# Self-consistent screening with Gaussian dipoles, up to a linear carbon chain

**Conventions.** Electrostatics is in Gaussian units: two unit charges at distance $r$ have energy $1/r$, and a polarizability is a volume. Atoms are isotropic, with polarizability $\alpha_A>0$. Atom $A$ carries an induced dipole spread over the normalised Gaussian $n_A(\mathbf r)=e^{-r^2/s_A^2}/(\pi^{3/2}s_A^3)$.

## Problem 1. How do two Gaussian dipoles interact?

Find the tensor $T$ for which the interaction energy of two dipoles at separation $\mathbf R$ is $\mathbf p_A\cdot T\,\mathbf p_B$.

### Solution

**Student:** Why not take the point-dipole tensor and be done?

**Lecturer:** Derive the smeared one first; the point tensor will be its limit. Start with two unit charges of shapes $n_A$ and $n_B$. The Fourier transform of $n_A$ is $e^{-k^2s_A^2/4}$, so the product of the two contains $s_{AB}^2=s_A^2+s_B^2$. Write $s=s_{AB}$. With the Coulomb kernel $4\pi/k^2$, and after the angular integral,
$$v(R)=\frac{2}{\pi}\int_0^\infty \frac{\sin kR}{kR}\,e^{-k^2s^2/4}\,dk .$$

**Student:** And that integral is?

**Lecturer:** Differentiate $Rv$ with respect to $R$. The integral becomes a Gaussian cosine transform, and $(Rv)'=\frac{2}{\sqrt\pi\,s}e^{-R^2/s^2}$. Since $Rv$ vanishes at $R=0$,
$$v(R)=\frac{\operatorname{erf}(R/s)}{R}.$$
A dipole is the derivative $\mathbf p_A\cdot\nabla_A$ of a charge with respect to its centre. The energy is therefore $(\mathbf p_A\cdot\nabla_A)(\mathbf p_B\cdot\nabla_B)v$.

**Student:** Then $T=\nabla\nabla v$.

**Lecturer:** Check the sign. $v$ depends on $\mathbf R_A-\mathbf R_B$, so $\nabla_B=-\nabla_A$ and $T=-\nabla\nabla v$. With $x=R/s$ and $F(x)=\operatorname{erf}x-\frac{2x}{\sqrt\pi}e^{-x^2}$, the components along and across the axis are
$$t_\perp=-\frac{v'}{R}=\frac{F(x)}{R^3},\qquad t_\parallel=-v''=-\frac{2F(x)}{R^3}+\frac{4}{\sqrt\pi\,s^3}e^{-x^2}.$$
For $R\gg s$, $F\to1$ and the exponential vanishes. That leaves the point-dipole values $1/R^3$ and $-2/R^3$.

## Problem 2. What fixes the width?

Find $T$ at $R=0$ and use it to express $s_A$ through $\alpha_A$.

### Solution

**Student:** The formula has $R^3$ in the denominator. At $R=0$ it must blow up.

**Lecturer:** Expand the potential before differentiating:
$$v(R)=\frac{2}{\sqrt\pi}\left(\frac1s-\frac{R^2}{3s^3}+\dots\right)\quad\Rightarrow\quad T_{ij}(0)=\frac{4}{3\sqrt\pi\,s^3}\,\delta_{ij}.$$
The smearing makes it finite and isotropic.

**Student:** Fine, but $s_A$ is still a free parameter.

**Lecturer:** One premise removes it. Creating a dipole $p$ on an isolated atom costs $p^2/(2\alpha_A)$, because minimising $p^2/(2\alpha_A)-pE$ gives $p=\alpha_AE$. The model identifies this cost with the electrostatic self-energy $\tfrac12p^2T_{AA}(0)$ of the Gaussian dipole. Hence $T_{AA}(0)=1/\alpha_A$.

**Student:** So $s_A^3=4\alpha_A/(3\sqrt\pi)$.

**Lecturer:** You put $s_A$ where $s_{AA}$ belongs. The self-energy pairs the Gaussian with itself, so $s_{AA}^2=2s_A^2$ and $s_{AA}^3=2\sqrt2\,s_A^3$. Then
$$s_A^3=\sqrt{\frac{2}{\pi}}\;\frac{\alpha_A}{3}.$$

## Problem 3. How do the atoms screen one another?

Find the polarizability of a set of atoms in a uniform field $\mathbf E$. Check it on two equal point dipoles with $\alpha_A=a$.

### Solution

**Lecturer:** The energy of all the dipoles is
$$W=\frac12\sum_A\frac{p_A^2}{\alpha_A}+\frac12\sum_{A\ne B}\mathbf p_A\cdot T_{AB}\,\mathbf p_B-\sum_A\mathbf p_A\cdot\mathbf E .$$

**Student:** You left out $A=B$ in the second sum. Didn't we just compute $T_{AA}$?

**Lecturer:** It is already there, as $1/\alpha_A$ in the first sum. Including it again would count it twice. Let $T$ denote the matrix of the blocks with $A\neq B$. Setting the derivative of $W$ to zero gives $(\alpha^{-1}+T)\,\mathbf p=\mathbf E$ on every atom, so
$$B=(\alpha^{-1}+T)^{-1},\qquad \alpha_A^{\rm scr}=\sum_B B_{AB},\qquad \alpha^{\rm tot}=\sum_{A,B}B_{AB}.$$
Each $B_{AB}$ is a $3\times3$ block. A row of blocks gives one atom's screened polarizability, and all blocks together give that of the whole set.

**Student:** Where is the dispersion energy in this?

**Lecturer:** In the Casimir–Polder formula. For two distant fragments $X$ and $Y$ without retardation, the isotropic coefficient is $C_6=\frac{3\hbar}{\pi}\int_0^\infty\bar\alpha_X(i\omega)\,\bar\alpha_Y(i\omega)\,d\omega$, where the bar denotes the orientational average. Solve the screening equation at each $i\omega$, with $\alpha_A(i\omega)>0$ and the width recomputed from it. We work at $\omega=0$ from here on.

**Student:** And the dimer?

**Lecturer:** By symmetry both dipoles are equal, so $p(1/a+t)=E$ and the total is $2a/(1+at)$. With the point values of $t$,
$$\alpha_\parallel=\frac{2a}{1-2a/R^3},\qquad \alpha_\perp=\frac{2a}{1+a/R^3}.$$

**Student:** The first one diverges at $R^3=2a$!

**Lecturer:** And below that distance it is negative. There $1/a-2/R^3<0$, so $W$ falls without bound as the two parallel dipoles grow. The stationary point is no longer a minimum.

## Problem 4. Can a chain of Gaussian dipoles diverge?

Place $N$ equal atoms at spacing $d$ on a line, with $s=\sqrt2\,s_A$. Show that $\alpha^{-1}+T$ is positive definite. Then find the polarizability per atom of the infinite chain along its axis.

### Solution

**Student:** Smearing weakens the coupling at short range. That doesn't prove anything for a hundred atoms.

**Lecturer:** Agreed, so use the Fourier form. Along the axis, $-\nabla\nabla$ becomes $k_z^2$. Integrate over the two transverse components and call $k_z$ simply $k$:
$$t_\parallel(R)=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,w(k)\,e^{ikR},\qquad w(k)=k^2E_1\!\left(\frac{k^2s^2}{4}\right),\qquad E_1(y)=\int_y^\infty\frac{e^{-u}}{u}\,du .$$
The weight $w$ is positive for $k\neq0$. Because $1/a=t_\parallel(0)$, the diagonal fits the same formula, and
$$\sum_{A,B}p_A(\alpha^{-1}+T)_{AB}\,p_B=\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,w(k)\left|\sum_A p_A e^{ikAd}\right|^2>0$$
unless every $p_A$ is zero.

**Student:** So the choice of width in Problem 2 does the work?

**Lecturer:** Yes. It turns the whole matrix into an electrostatic energy of smooth charge clouds. Across the axis $k_x^2$ replaces $k_z^2$, the weight stays positive, and the argument is unchanged. The case $N=2$ covers the dimer at any $R>0$.

**Student:** Then the infinite chain has a modest polarizability too.

**Lecturer:** Compute it before you decide. In a uniform field all its atoms are equivalent, so $pD=E$ with $D=\sum_n t_\parallel(nd)$, where $n=0$ supplies $1/a$. Poisson summation gives
$$D=\frac1d\sum_{m}w\!\left(\frac{2\pi m}{d}\right)=\frac2d\sum_{m\ge1}\left(\frac{2\pi m}{d}\right)^2E_1\!\left(\frac{\pi^2m^2s^2}{d^2}\right),$$
since $w(0)=0$. From $E_1(y)<e^{-y}/y$ it follows that
$$0<D<\frac{8}{d\,s^2}\sum_{m\ge1}e^{-\pi^2m^2s^2/d^2}.$$

**Student:** That is exponentially small once $s$ is comparable to $d$!

**Lecturer:** And $\alpha_\parallel/N=1/D$ is correspondingly large. Equal overlapping dipoles on an endless line cancel one another's charge, except for a ripple of period $d$. The ripple is all that resists the field.

## Problem 5. What happens in a linear carbon chain?

Model the chain by equal atoms with an assumed polarizability $a=$ 1.8 Å³ and an assumed uniform spacing $d=$ 1.3 Å. Compare point and Gaussian dipoles, and find how the response per atom depends on $N$.

### Solution

**Student:** Point dipoles first. I get $2a/d^3=$ 1.64, which exceeds 1.

**Lecturer:** So two atoms suffice for the divergence. The dimer formula gives −2.82 Å³ per atom along the axis, and the negative sign marks the lost minimum.

**Student:** Now the Gaussians. Problem 2 gives $s_A=$ 0.782 Å, hence $s=\sqrt2\,s_A=$ 1.11 Å.

**Lecturer:** Put $t_\parallel(|A-B|d)$ off the diagonal and $1/a$ on it. Invert, add all elements and divide by $N$. Repeat with $t_\perp$. For the infinite chain use $1/D$ along the axis and $1/\left(1/a+2\sum_{n\ge1}t_\perp(nd)\right)$ across it.

| $N$ | $\alpha_\parallel/N$ (Å³) | $\alpha_\perp/N$ (Å³) |
|---|---|---|
| 2 | 2.20 | 1.23 |
| 5 | 4.34 | 0.987 |
| 20 | 21.3 | 0.845 |
| infinite | 285 | 0.795 |

**Student:** Everything is positive, as promised. But the last entry along the axis is 158 times the bare atom. Haven't we just hidden the divergence?

**Lecturer:** No. A divergence needs $D=0$, and Problem 4 shows $D>0$. Here $Dd^3=$ 0.00772, whereas the bare restoring term is $d^3/a=$ 1.22. The coupling cancels nearly all of the restoring term without overturning it.

The step from Problem 4 that $D>0$ at every spacing is drawn here for the infinite chain along its axis: $aD$, the fraction of the bare restoring term that survives, against $d$ at fixed $a=$ 1.8 Å³. For point dipoles it changes sign at $d=$ 2.05 Å, while for Gaussian dipoles it only flattens towards zero as the atoms move together. At large spacing the two curves merge.

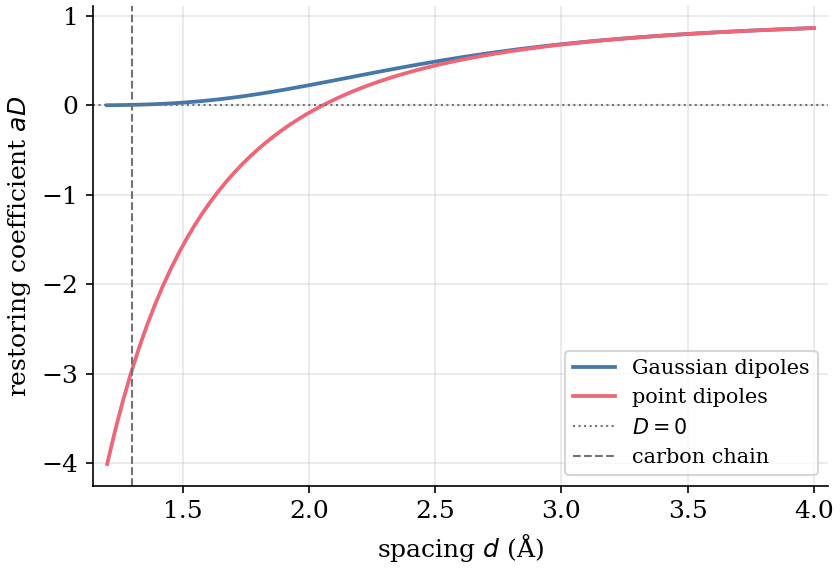

**Student:** Then why is the chain of 20 atoms so far below the infinite one?

**Lecturer:** Give all its atoms the same dipole and look at the integral in Problem 4. The factor $\left|\sum_Ae^{ikAd}\right|^2$ has a peak at $k=0$ with a width of order $1/(Nd)$. Besides this peak the factor has side lobes, so the integral also samples $w(k)>0$ all the way between the multiples of $2\pi/d$. In real space, this is the energy of the uncancelled charge at the two ends. For 20 equal dipoles the restoring coefficient per atom, in units of $1/d^3$, is 0.150 instead of 0.00772.

**Student:** And across the axis the response drops because $t_\perp$ is positive?

**Lecturer:** Yes: $F(0)=0$ and $F'(x)=\frac{4x^2}{\sqrt\pi}e^{-x^2}>0$, so side-by-side dipoles oppose one another at every distance. For 20 atoms the ratio $\alpha_\parallel/\alpha_\perp$ is 25.3, although each atom entered as isotropic. The anisotropy of this model chain comes entirely from the screening.